# Detailed balance with even and odd variables: the Graham–Haken conditions

## Problem

A Markov process with state $x=(x_1,\dots,x_n)\in\mathbb R^n$ obeys the Fokker–Planck equation

$$\partial_t p=Lp\equiv-\partial_i(A_i\,p)+\partial_i\partial_j(D_{ij}\,p).\tag{1}$$

The drift $A$ and the diffusion matrix $D$ may depend on a magnetic field $B$. Under time reversal $x_i\to\varepsilon_i x_i$, with $\varepsilon_i=+1$ for an even variable and $\varepsilon_i=-1$ for an odd one.

- (a) Derive necessary and sufficient conditions for detailed balance from the operator $L$.
- (b) Derive them again from the increments of the trajectories.
- (c) For invertible $D$, obtain the stationary density by quadrature.
- (d) State what each route assumes.
- (e) Apply the conditions to a charged particle in a harmonic trap and a magnetic field.

## Conventions and result

Repeated indices are summed, except that the index on a parity $\varepsilon_i$ does not count as a repetition. We write $\varepsilon=\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_n)$. Equation (1) has no factor $1/2$ in front of $D$. A test function is a smooth function of compact support.

The reversed experiment runs in the field $\bar B=\eta B$. The choice $\eta=-1$ reverses the field and $\eta=+1$ holds it fixed; both derivations cover either choice. Two premises are common to them.

- **P1.** $A$ and $D$ are smooth and independent of time, $D$ is symmetric and positive semidefinite, and probability is conserved.
- **P2.** At each of the fields $B$ and $\bar B$ there is a unique normalised stationary density $p_s$, which is smooth and positive.

Let $P_B(x,t|x')$ be the density for reaching $x$ a time $t$ after starting at $x'$. **Detailed balance** means that, for all $x$, $x'$ and $t\ge0$,

$$P_B(x,t|x')\,p_s(x';B)=P_{\bar B}(\varepsilon x',t|\varepsilon x)\,p_s(\varepsilon x;\bar B).\tag{2}$$

Define the *mirror process* as $\varepsilon$ times the process run in the field $\bar B$, and mark its quantities with a hat. Since $\varepsilon^2=1$ and $|\det\varepsilon|=1$, its densities are $\hat P(x,t|x')=P_{\bar B}(\varepsilon x,t|\varepsilon x')$ and $\hat p_s(x)=p_s(\varepsilon x;\bar B)$. The change of variables multiplies each $\partial_i$, and each increment of $x_i$, by $\varepsilon_i$. The coefficients of the mirror process are therefore

$$\hat A_i(x)=\varepsilon_iA_i(\varepsilon x;\bar B),\qquad \hat D_{ij}(x)=\varepsilon_i\varepsilon_jD_{ij}(\varepsilon x;\bar B).\tag{3}$$

With the argument $B$ suppressed, (2) reads

$$P(x,t|x')\,p_s(x')=\hat P(x',t|x)\,\hat p_s(x).\tag{4}$$

The irreversible and reversible parts of the drift are

$$A_i^{\rm irr}=\tfrac12\,(A_i+\hat A_i),\qquad A_i^{\rm rev}=\tfrac12\,(A_i-\hat A_i).\tag{5}$$

**Result.** Detailed balance holds if and only if

$$D_{ij}(x;B)=\varepsilon_i\varepsilon_j\,D_{ij}(\varepsilon x;\bar B),\tag{C1}$$

$$A_i^{\rm irr}\,p_s=\partial_j(D_{ij}\,p_s),\tag{C2}$$

$$\partial_i(A_i^{\rm rev}\,p_s)=0.\tag{C3}$$

The stationary density then has the symmetry $p_s(x;B)=p_s(\varepsilon x;\bar B)$, that is, $p_s=\hat p_s$.

## (a) First route: an identity between operators

The method is to turn (4) into an identity between two differential operators and to compare their coefficients.

**Step 1. The initial time.** At $t=0$ both transition densities equal $\delta(x-x')$, so (4) requires $p_s=\hat p_s$.

**Step 2. Operator form.** The backward operator of the mirror process, which is the adjoint of its Fokker–Planck operator $\hat L$, is

$$\hat L^\dagger f=\hat A_i\,\partial_if+\hat D_{ij}\,\partial_i\partial_jf.$$

The forward equation of the original process and the backward equation of the mirror process are solved by

$$(e^{tL}u)(x)=\int P(x,t|x')\,u(x')\,dx',\qquad (e^{t\hat L^\dagger}f)(x)=\int \hat P(x',t|x)\,f(x')\,dx'.$$

Multiply (4) by a test function $f(x')$ and integrate over $x'$. Given $p_s=\hat p_s$, equation (4) is equivalent to

$$e^{tL}(p_sf)=p_s\,e^{t\hat L^\dagger}f\quad\text{for all }f\text{ and }t\ge0.\tag{6}$$

Differentiation at $t=0$ gives

$$L(p_sf)=p_s\,\hat L^\dagger f.\tag{7}$$

**Step 3. Expansion of the left side.** The product rule and the symmetry of $D$ give

$$-\partial_i(A_ip_sf)=-f\,\partial_i(A_ip_s)-A_ip_s\,\partial_if,$$

$$\partial_i\partial_j(D_{ij}p_sf)=f\,\partial_i\partial_j(D_{ij}p_s)+2\,\partial_j(D_{ij}p_s)\,\partial_if+D_{ij}p_s\,\partial_i\partial_jf.$$

Add these, subtract $p_s\hat L^\dagger f$, and use the definition (5) of $A^{\rm irr}$:

$$L(p_sf)-p_s\hat L^\dagger f=f\,Lp_s+2\left[\partial_j(D_{ij}p_s)-A_i^{\rm irr}p_s\right]\partial_if+p_s\,(D_{ij}-\hat D_{ij})\,\partial_i\partial_jf.\tag{8}$$

Splitting the drift in (1) also gives

$$Lp_s=-\partial_i(A_i^{\rm rev}p_s)+\partial_i\left[\partial_j(D_{ij}p_s)-A_i^{\rm irr}p_s\right].\tag{9}$$

**Step 4. Necessity.** By (7), the right side of (8) vanishes for every test function. Fix a point $a$ and evaluate (8) there for two kinds of $f$.

- Let $f=(x_k-a_k)(x_l-a_l)$ near $a$. Both $f$ and its gradient vanish at $a$, which leaves $2p_s(D_{kl}-\hat D_{kl})=0$. Since $p_s>0$, this is (C1).
- Let $f=x_k-a_k$ near $a$. Now $f$ and its second derivatives vanish at $a$, so the $k$th square bracket is zero. This is (C2).

In (9) the left side vanishes by stationarity and the bracket vanishes by (C2). What remains is (C3).

**Step 5. Sufficiency.** Suppose that (C1)–(C3) hold. Since $\hat A=A^{\rm irr}-A^{\rm rev}$ and $\hat D=D$,

$$\hat Lp_s=\partial_i(A_i^{\rm rev}p_s)+\partial_i\left[\partial_j(D_{ij}p_s)-A_i^{\rm irr}p_s\right]=0.$$

Thus $p_s$ is a normalised stationary density of the mirror process, and P2 gives $p_s=\hat p_s$.

Each of the three terms on the right of (8) is zero, so (7) holds for every smooth function. For a test function $f$, put $u(t)=p_s\,e^{t\hat L^\dagger}f$ and apply (7) to $e^{t\hat L^\dagger}f$:

$$\partial_tu=p_s\,\hat L^\dagger\!\left(e^{t\hat L^\dagger}f\right)=Lu,\qquad u(0)=p_sf.$$

We take the solution of this initial-value problem to be unique. Then $u(t)=e^{tL}(p_sf)$, which is (6), and (4) follows. ∎

## (b) Second route: the trajectory read backwards

The method is to compute the drift and diffusion of a stationary trajectory read backwards in time, and to compare them with those of the mirror process. It uses neither $L$ nor any result of part (a).

**Step 1. Forward increments.** Let $X_t$ be the stationary process and $\Delta=X_{t+\tau}-X_t$ with $\tau>0$. In terms of trajectories, $A$ and $D$ are defined by moments conditioned on the *starting* point:

$$\langle\Delta_i\,|\,X_t=x\rangle=A_i\tau+o(\tau),\qquad\langle\Delta_i\Delta_j\,|\,X_t=x\rangle=2\tau D_{ij}+o(\tau),\qquad\langle|\Delta|^3\,|\,X_t=x\rangle=o(\tau).\tag{10}$$

We take the remainders to stay $o(\tau)$ in absolute value after averaging over $p_s$.

**Step 2. The reversed process is a Markov process.** By Bayes' rule, the density for having been at $x'$ a time $\tau$ before being at $x$ is

$$R(x',\tau|x)=\frac{P(x,\tau|x')\,p_s(x')}{p_s(x)}.\tag{11}$$

Consider successive states $x^{(0)},\dots,x^{(N)}$ separated by times $\tau_1,\dots,\tau_N$. Repeated use of (11) moves the factor $p_s$ from the first state to the last:

$$p_s(x^{(0)})\prod_{k=1}^NP(x^{(k)},\tau_k|x^{(k-1)})=p_s(x^{(N)})\prod_{k=1}^NR(x^{(k-1)},\tau_k|x^{(k)}).$$

The reversed process $X_{-t}$ is therefore a Markov process with transition density $R$ and stationary density $p_s$.

Integrating (4) over $x'$ gives $p_s(x)$ on the left, by stationarity, and $\hat p_s(x)$ on the right, by normalisation. Division of (4) by $p_s(x)$ then gives

$$R=\hat P.\tag{12}$$

Conversely, if (12) holds, $p_s$ is stationary for the mirror process. Then P2 gives $p_s=\hat p_s$, and (11) becomes (4). Detailed balance thus says that the reversed process and the mirror process have the same transition law.

**Step 3. Backward drift.** The reversed process starts at $X_{t+\tau}$ and makes the step $-\Delta$. Its coefficients $A^{\leftarrow}$ and $D^{\leftarrow}$ are defined as in (10), but with the moments conditioned on the *end* point. To impose that condition, weight the average with a test function $g$ of the end point:

$$\langle-\Delta_i\,g(X_{t+\tau})\rangle=\tau\int g\,p_s\,A_i^{\leftarrow}\,dx+o(\tau).$$

The same average can be found from the starting point. Taylor's theorem gives

$$\Delta_i\,g(X_t+\Delta)=\Delta_i\,g(X_t)+\Delta_i\Delta_j\,\partial_jg(X_t)+O(|\Delta|^3).$$

Insert (10) and integrate by parts, with no boundary term because $g$ has compact support:

$$\langle-\Delta_i\,g(X_{t+\tau})\rangle=-\tau\int p_s\,\left[A_i\,g+2(\partial_jg)D_{ij}\right]\,dx+o(\tau)=\tau\int g\left[-A_ip_s+2\,\partial_j(D_{ij}p_s)\right]dx+o(\tau).$$

Since $g$ is arbitrary,

$$A_i^{\leftarrow}=-A_i+\frac{2}{p_s}\,\partial_j(D_{ij}p_s).\tag{13}$$

**Step 4. Backward diffusion.** In the second moment, replacing $g(X_{t+\tau})$ by $g(X_t)$ changes the averaged quantity by $O(|\Delta|^3)$. Hence

$$\langle\Delta_i\Delta_j\,g(X_{t+\tau})\rangle=2\tau\int g\,p_s\,D_{ij}\,dx+o(\tau),\qquad\text{so}\qquad D_{ij}^{\leftarrow}=D_{ij}.\tag{14}$$

The weighted third moment is bounded by $\max|g|\,\langle|\Delta|^3\rangle=o(\tau)$. The reversed process is thus a diffusion with the coefficients (13) and (14).

**Step 5. Stationarity.** The trapezoidal rule along the step reads

$$g(X_{t+\tau})-g(X_t)=\tfrac12\,\Delta_i\left[\partial_ig(X_t)+\partial_ig(X_{t+\tau})\right]+O(|\Delta|^3).$$

The left side has zero mean in the stationary state. On the right, the first term is averaged with the forward drift and the second with the backward drift. At order $\tau$ this gives $\int p_s\,(A_i-A_i^{\leftarrow})\,\partial_ig\,dx=0$ for every $g$, and therefore

$$\partial_i\left[\tfrac12\,(A_i-A_i^{\leftarrow})\,p_s\right]=0.\tag{15}$$

**Step 6. Necessity.** If (12) holds, the reversed and mirror processes have the same moments, so $D^{\leftarrow}=\hat D$ and $A^{\leftarrow}=\hat A$. With (14), the first equality is (C1). With (13), the second is

$$(A_i+\hat A_i)\,p_s=2\,\partial_j(D_{ij}p_s),$$

which is (C2). Putting $A^{\leftarrow}=\hat A$ in (15) gives (C3).

**Step 7. Sufficiency.** Conditions (C1) and (C2) turn (14) and (13) into $D^{\leftarrow}=\hat D$ and $A^{\leftarrow}=A^{\rm irr}-A^{\rm rev}=\hat A$. We take a diffusion to be determined by its drift and diffusion matrix. Then (12) holds, and detailed balance follows by Step 2. ∎

## (c) The stationary density by quadrature

For invertible $D$, write (C2) as $A_i^{\rm irr}-\partial_jD_{ij}=D_{ij}\,\partial_j\ln p_s$ and solve for the gradient:

$$\partial_k\ln p_s=Z_k,\qquad Z_k\equiv(D^{-1})_{ki}\left(A_i^{\rm irr}-\partial_jD_{ij}\right).\tag{16}$$

The field $Z$ is known from the coefficients. Mixed second derivatives of $\ln p_s$ commute, so (16) requires the **potential condition**

$$\partial_kZ_l=\partial_lZ_k.\tag{17}$$

On $\mathbb R^n$ this condition is also sufficient for (16) to have a solution, namely

$$p_s(x)=p_s(0)\,\exp\left[\int_0^1x_k\,Z_k(sx)\,ds\right].\tag{18}$$

To verify this, differentiate the exponent with respect to $x_l$ and use (17):

$$\int_0^1\left[Z_l(sx)+s\,x_k\,(\partial_kZ_l)(sx)\right]ds=\int_0^1\frac{d}{ds}\left[s\,Z_l(sx)\right]ds=Z_l(x).$$

Dividing (C3) by $p_s$ turns it into

$$\partial_iA_i^{\rm rev}+A_i^{\rm rev}Z_i=0.\tag{19}$$

If (17) and (19) hold and (18) is normalisable, (9) shows that (18) is the stationary density, with $p_s(0)$ fixed by normalisation. For invertible $D$, detailed balance is therefore equivalent to (C1), (17), (19) and the normalisability of (18). None of these requires $p_s$ to be known in advance.

## (d) What each route assumes

| | First route | Second route |
|---|---|---|
| Starting point | Forward and backward equations | Markov property and the moments (10) |
| Regularity | $e^{t\hat L^\dagger}f$ is smooth, and (6) can be differentiated at $t=0$ | Paths are continuous, and the remainders in (10) are $o(\tau)$ in the mean |
| Use of $p_s>0$ | Cancelling $p_s$ to obtain (C1) | Defining $R$ and $A^{\leftarrow}$ |
| Uniqueness needed for sufficiency | $\partial_tu=Lu$ has a unique solution among functions bounded by a constant times $p_s$ | The short-time moments, averaged against test functions, determine the transition law |
| Origin of (C3) | $Lp_s=0$, split as in (9) | Zero mean change of $g(X_t)$ |

Neither route inverts $D$, so (C1)–(C3) apply when some variables carry no noise. Invertibility enters in part (c).

Both routes use the uniqueness in P2 to infer $p_s=\hat p_s$ from the three conditions. Without that premise, $p_s=\hat p_s$ must be listed as a fourth condition.

By (9), condition (C3) follows from (C2) when $p_s$ is already known to be stationary. When (C2) is used to construct a candidate density, (C3) is the test of its stationarity.

## (e) Charged particle in a harmonic trap and a magnetic field

**Model.** A particle of mass $m$ and charge $q$ moves in a plane, with position $r=(r_1,r_2)$ and velocity $v=(v_1,v_2)$. The trap is isotropic with angular frequency $\omega_0>0$, and a uniform field $B$ points along the third axis of a right-handed frame. A bath at temperature $T$ supplies friction at the rate $\gamma>0$ and white noise. In SI units, put

$$\omega_c=\frac{qB}{m},\qquad\theta=\frac{k_BT}{m},\qquad J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

With $W$ a pair of independent standard Wiener processes,

$$dr=v\,dt,\qquad dv=(-\omega_0^2\,r+\omega_cJv-\gamma v)\,dt+\sqrt{2\gamma\theta}\;dW.\tag{20}$$

For $x=(r_1,r_2,v_1,v_2)$ the matrix $D=\mathrm{diag}(0,0,\gamma\theta,\gamma\theta)$ is singular. It is constant, diagonal and independent of $B$, so (C1) holds for any parities.

Without noise, $w=r_1+ir_2$ obeys $\ddot w+(\gamma+i\omega_c)\dot w+\omega_0^2w=0$. Its exponents $\lambda_\pm$ solve

$$\lambda^2+(\gamma+i\omega_c)\lambda+\omega_0^2=0.\tag{21}$$

Dividing by $\lambda$ and taking the real part gives $(1+\omega_0^2/|\lambda|^2)\,\mathrm{Re}\,\lambda=-\gamma$, so $\mathrm{Re}\,\lambda_\pm<0$. Two solutions driven by the same noise therefore converge, and the stationary density is unique.

**Case I: $\varepsilon=\mathrm{diag}(1,1,-1,-1)$, field reversed.** The product $\omega_cJv$ is unchanged when both $v$ and $B$ change sign. Listing the position components first, (5) gives

$$A^{\rm irr}=(0,\,-\gamma v),\qquad A^{\rm rev}=(v,\,-\omega_0^2r+\omega_cJv).\tag{22}$$

The position components of (C2) read $0=0$. The velocity components give $\nabla_v\ln p_s=-v/\theta$, so $p_s=\phi(r)\,e^{-v^2/2\theta}$. The field $A^{\rm rev}$ has zero divergence and $v\cdot Jv=0$, so (C3) becomes

$$v\cdot\left(\nabla_r\ln\phi+\frac{\omega_0^2}{\theta}\,r\right)=0\quad\text{for all }v.$$

Integration and normalisation give

$$p_s=\left(\frac{\omega_0}{2\pi\theta}\right)^2\exp\left[-\frac{v^2+\omega_0^2r^2}{2\theta}\right].\tag{23}$$

All three conditions hold. The stationary density is the Boltzmann distribution, and it does not depend on $B$.

**Case II: the same parities, field held fixed.** The Lorentz term now falls into the irreversible drift, $A^{\rm irr}=(0,\,\omega_cJv-\gamma v)$. Condition (C2) would require $\nabla_v\ln p_s=(\omega_cJv-\gamma v)/(\gamma\theta)$. The curl of this field in the velocity plane is $-2\omega_c/(\gamma\theta)$, so detailed balance fails for $\omega_c\ne0$.

**Case III: $\varepsilon=\mathrm{diag}(1,-1,-1,1)$, field held fixed.** This combines time reversal with the reflection $Q=\mathrm{diag}(1,-1)$ of the plane: $r\to Qr$ and $v\to-Qv$. Since $QJQ=-J$, the splitting is again (22), and detailed balance holds with the density (23).

**Check at finite time.** Let $C_{ij}(t;B)=\langle x_i(t)\,x_j(0)\rangle$. Multiplying (2) by $x_ix'_j$ and integrating gives

$$C_{ij}(t;B)=\varepsilon_i\varepsilon_j\,C_{ji}(t;\bar B).\tag{24}$$

For $t>0$ the averages $\langle w(t)\,r_j(0)\rangle$ obey the noise-free equation. By (23) they start from $\sigma^2$ for $j=1$ and from $i\sigma^2$ for $j=2$, with zero slope, where $\sigma^2=\theta/\omega_0^2$. For $\omega_c\ne0$ the roots of (21) are distinct, and

$$C_{21}=-C_{12}=(\mathrm{Im}\,G)\,\sigma^2,\qquad G(t)=\frac{\lambda_+e^{\lambda_-t}-\lambda_-e^{\lambda_+t}}{\lambda_+-\lambda_-}.$$

Reversing $B$ conjugates $G$, so $C_{12}(t;B)=C_{21}(t;-B)$, as Case I demands. Case III demands $C_{12}=-C_{21}$ at the same field, which also holds. Case II would demand $\mathrm{Im}\,G=0$, whereas $\mathrm{Im}\,G=\omega_c\omega_0^2t^3/6+O(t^4)$.

The time $\omega_0t$ is varied in the plot of the cross-correlations, at an assumed ratio $\gamma/\omega_0$ of 0.5 and with $\omega_c/\omega_0$ fixed at 1.21, as for the model ion below. The curves $C_{12}(t;B)$ and $C_{21}(t;-B)$ coincide at all times (Case I), while $C_{21}(t;B)$ is their mirror image about zero (Case III). Case II would require all three to vanish, but they perform a damped oscillation.

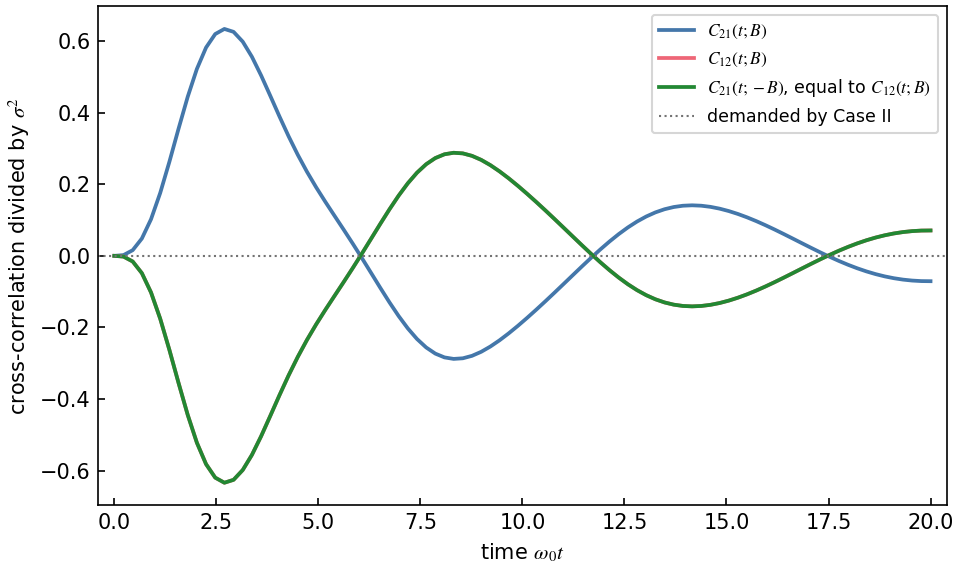

Take a singly charged positive model ion of mass 40 amu at 300 K. Assume a field of 0.5 T, a trap angular frequency of 1.0 × 10⁶ s⁻¹ and a ratio $\gamma/\omega_0$ of 0.5. Then $\omega_c/\omega_0$ is 1.21 and $\sigma$ is 0.250 mm. At $\omega_0t$ equal to 2, the correlations are:

| Correlation | Value divided by $\sigma^2$ |
|---|---|
| $C_{12}(t;B)$ | −0.515 |
| $C_{21}(t;-B)$ | −0.515 |
| $C_{21}(t;B)$ | 0.515 |

**A model with invertible $D$.** Define a second model by deleting the inertial term $dv$ from (20):

$$(\gamma-\omega_cJ)\,dr=-\omega_0^2\,r\,dt+\sqrt{2\gamma\theta}\;dW.$$

Since $J^2=-1$, the inverse of $\gamma-\omega_cJ$ is $M=(\gamma+\omega_cJ)/(\gamma^2+\omega_c^2)$. Hence

$$A=-\omega_0^2Mr,\qquad D=\gamma\theta\,MM^{\mathsf T}=\frac{\gamma\theta}{\gamma^2+\omega_c^2}\,\mathbb 1.$$

Take both coordinates even and reverse the field. Condition (C1) holds because $D$ is even in $B$, and

$$A^{\rm irr}=-\frac{\gamma\,\omega_0^2}{\gamma^2+\omega_c^2}\,r,\qquad A^{\rm rev}=-\frac{\omega_c\,\omega_0^2}{\gamma^2+\omega_c^2}\,Jr.$$

Equation (16) gives $Z=-r/\sigma^2$, which is curl-free. Equation (19) holds because $\nabla\cdot(Jr)=0$ and $r\cdot Jr=0$. This model therefore obeys detailed balance, and the quadrature (18) yields

$$p_s(r)=\frac{1}{2\pi\sigma^2}\exp\left(-\frac{r^2}{2\sigma^2}\right),$$

which equals (23) integrated over the velocities.